# The X-ray limit of a Bayard–Alpert gauge

Dear colleague,

The collector current of your gauge contains a part that stays when the gas is gone. Electrons striking the grid release soft X-rays, some of these reach the collector, and the photoelectrons they eject look to the electrometer like arriving ions. Below I derive the false pressure

$$p_x=\frac{\eta\,Y}{S}\,\frac{r_c}{r_g},$$

where $r_c$ is the collector radius and $r_g$ the grid radius.

## Premises and conventions

1. **Currents.** The emission current $I_e>0$ is the magnitude of the electron current, and all of it ends on the grid. The collector current $I_c$ counts as positive when the collector gains positive charge.
2. **Sensitivity.** The gas contributes $I_+=S\,p\,I_e$ to $I_c$, where $p$ is the true pressure and $S$ is a constant with the unit of inverse pressure.
3. **Photon source.** The grid is modelled as a cylindrical surface. Each electron striking it releases on average $\eta$ photons *into the inward half-space*. The emission is diffuse: the number of photons per solid angle is proportional to $\cos\alpha$, with $\alpha$ measured from the inward normal. This holds at every photon energy.
4. **Geometry.** The collector is a coaxial cylinder, treated as infinitely long. Photons travel in straight lines, and those that miss the collector are lost.
5. **Photoemission.** Every photon that strikes the collector is absorbed. It ejects on average $Y$ electrons that leave for good, where the average covers the energies and directions of the arriving photons.
6. **Nothing else.** No other current reaches or leaves the collector.

Premise 3 fixes a factor of two. If you count photons from both faces of the grid surface, with equal output on each, and call their number per electron $\eta_{\rm tot}$, then $\eta=\eta_{\rm tot}/2$.

## Step 1: which photons hit the wire

Take a point on the grid. Let $\theta$ be the angle between a photon's direction and the gauge axis, and let $\varphi$ be the angle between the inward radius and the direction projected onto the cross-section. The inward half-space is $0<\theta<\pi$, $-\pi/2<\varphi<\pi/2$.

After the photon has covered a projected distance $w$, its squared distance from the axis is

$$(r_g-w\cos\varphi)^2+(w\sin\varphi)^2=(w-r_g\cos\varphi)^2+r_g^2\sin^2\varphi .$$

The minimum lies at $w=r_g\cos\varphi$, which is positive and therefore ahead of the photon. The closest approach is $r_g|\sin\varphi|$. The photon thus hits the collector when

$$|\sin\varphi|\le \frac{r_c}{r_g}.$$

The angle $\theta$ does not enter, because the collector has no ends in this model.

## Step 2: the fraction that hits

The inward normal makes an angle $\alpha$ with the photon's direction, where $\cos\alpha=\sin\theta\cos\varphi$. The solid-angle element is $\sin\theta\,d\theta\,d\varphi$. The normalised diffuse distribution is therefore

$$dP=\frac{\cos\alpha}{\pi}\,d\Omega=\frac{1}{\pi}\sin^2\theta\,\cos\varphi\;d\theta\,d\varphi .$$

Since $\int_0^\pi\sin^2\theta\,d\theta=\pi/2$, the distribution in $\varphi$ alone is $\tfrac12\cos\varphi\,d\varphi$, whose integral over the inward half-space is 1. With $\varphi_0=\arcsin(r_c/r_g)$, the fraction of inward photons that hit is

$$F=\int_{-\varphi_0}^{\varphi_0}\tfrac12\cos\varphi\,d\varphi=\sin\varphi_0=\frac{r_c}{r_g}.$$

This fraction is the same for every point of the grid. An uneven distribution of the electron impacts over the grid therefore leaves the result unchanged.

## Step 3: the same fraction, counted on the wire

You may prefer to add up the light received by the collector surface. Put the emitting point at azimuth zero and height zero. A collector element at azimuth $\psi$ and height $z$ has area $r_c\,d\psi\,dz$ and lies at a distance $d$ given by

$$d^2=D^2+z^2,\qquad D^2=r_g^2+r_c^2-2r_gr_c\cos\psi .$$

The cosines between the connecting line and the two surface normals are $(r_g-r_c\cos\psi)/d$ at the grid and $(r_g\cos\psi-r_c)/d$ at the collector. The element is visible when the second is positive, so $|\psi|<\psi_0$ with $\cos\psi_0=r_c/r_g$. The element subtends its area times the second cosine divided by $d^2$. Multiplying by the emission density, which is the first cosine divided by $\pi$, gives

$$F=\frac{r_c}{\pi}\int_{-\psi_0}^{\psi_0}\!\!d\psi\int_{-\infty}^{\infty}\!dz\,
\frac{(r_g-r_c\cos\psi)(r_g\cos\psi-r_c)}{(D^2+z^2)^2}.$$

The height integral is $\int_{-\infty}^{\infty}dz\,(D^2+z^2)^{-2}=\pi/(2D^3)$. What remains is a total derivative:

$$\frac{d}{d\psi}\left(\frac{r_c\sin\psi}{D}\right)=\frac{r_c(r_g-r_c\cos\psi)(r_g\cos\psi-r_c)}{D^3}.$$

At $\psi_0$ we have $D=\sqrt{r_g^2-r_c^2}$ and $\sin\psi_0=\sqrt{r_g^2-r_c^2}/r_g$, so the bracket equals $r_c/r_g$ there and $-r_c/r_g$ at $-\psi_0$. Half the difference is again $F=r_c/r_g$.

## Step 4: from photons to false pressure

Let $e$ be the elementary charge. Electrons strike the grid at the rate $I_e/e$, and the following rates result:

- inward photons: $\eta I_e/e$;
- photons absorbed by the collector: $\eta(I_e/e)\,r_c/r_g$;
- photoelectrons leaving the collector: $\eta Y(I_e/e)\,r_c/r_g$.

Each departing electron leaves the collector with one more positive elementary charge. By the sign convention, the photocurrent is positive and adds to the ion current:

$$I_x=\eta\,Y\,I_e\,\frac{r_c}{r_g},\qquad I_c=S\,p\,I_e+I_x .$$

The gauge converts the whole current into pressure by dividing by $SI_e$. The indicated pressure is

$$p_{\rm ind}=\frac{I_c}{S I_e}=p+p_x,\qquad
\boxed{\,p_x=\frac{\eta\,Y}{S}\,\frac{r_c}{r_g}\,}$$

At $p=0$ the gauge indicates $p_x$, and at $p=p_x$ it indicates twice the true pressure. The emission current has cancelled, so raising it at fixed $\eta$, $Y$ and $S$ does not lower the limit. Halving the wire radius at fixed $r_g$, $\eta$, $Y$ and $S$ halves it.

## Step 5: what the word "diffuse" contributes

Suppose instead that the $\eta$ inward photons were spread evenly over solid angle. Then $dP=\sin\theta\,d\theta\,d\varphi/(2\pi)$, and integration over $\theta$ leaves $d\varphi/\pi$. The hit condition of Step 1 is unchanged, so

$$F_{\rm iso}=\frac{2}{\pi}\arcsin\frac{r_c}{r_g},\qquad
\frac{F_{\rm iso}}{F}\to\frac{2}{\pi}\quad\text{as}\quad\frac{r_c}{r_g}\to0 .$$

For a thin wire, the cosine law thus raises the false pressure by a factor approaching $\pi/2$ over even emission with the same $\eta$, $Y$ and $S$. The cosine law favours directions near the inward normal, and that is where the wire stands.

## Your gauge in numbers

Your tungsten collector wire has a diameter of 0.1 mm, and I read the 20 mm of the grid as its diameter. The radii are then $r_c=$ 0.0500 mm and $r_g=$ 10 mm, and the fraction of inward photons that hit the wire is $F=$ 0.00500.

For the remaining quantities I use a model gauge with these assumed parameters:

- $\eta=$ 10⁻⁶ inward photons per electron;
- $Y=$ 0.05 photoelectrons per absorbed photon;
- $S=$ 0.1 Pa$^{-1}$.

The false pressure is

$p_x=$ 2.50 × 10⁻⁹ Pa.

At an emission current of 4 mA, the corresponding photocurrent is $I_x=$ 1.00 × 10⁻¹² A. At a true pressure of 10⁻⁸ Pa, the gauge would indicate 1.25 × 10⁻⁸ Pa, an excess of 25 % over the true value. These pressures and this current belong to the model gauge, since they rest on the assumed $\eta$, $Y$ and $S$; the fraction $F$ follows from your two diameters and the premises on emission and geometry.

The indicated pressure $p_{\rm ind}$ is plotted against the true pressure $p$ for your wire and grid diameters of 0.1 mm and 20 mm, with the model values $\eta=$ 10⁻⁶, $Y=$ 0.05 and $S=$ 0.1 Pa$^{-1}$ held fixed. Well above $p_x=$ 2.50 × 10⁻⁹ Pa the reading follows the true pressure; well below, it levels off at $p_x$ and hardly responds to the gas any more.

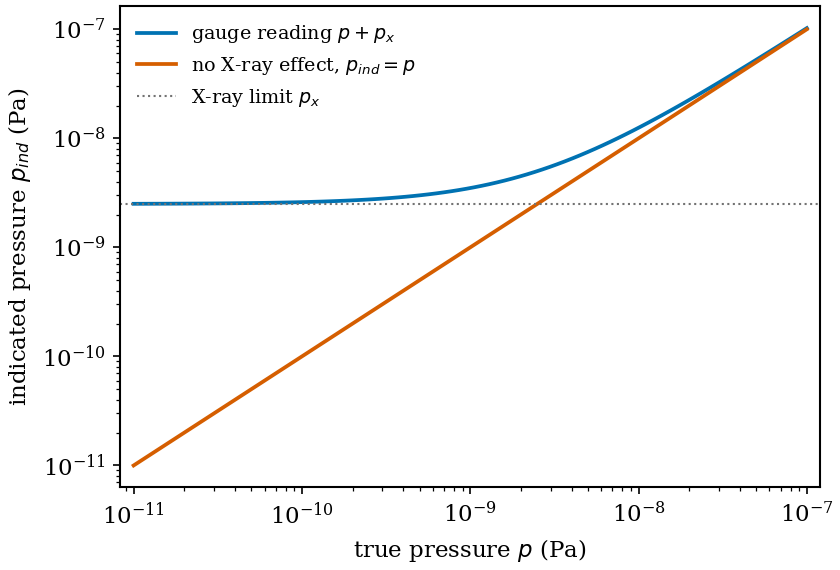

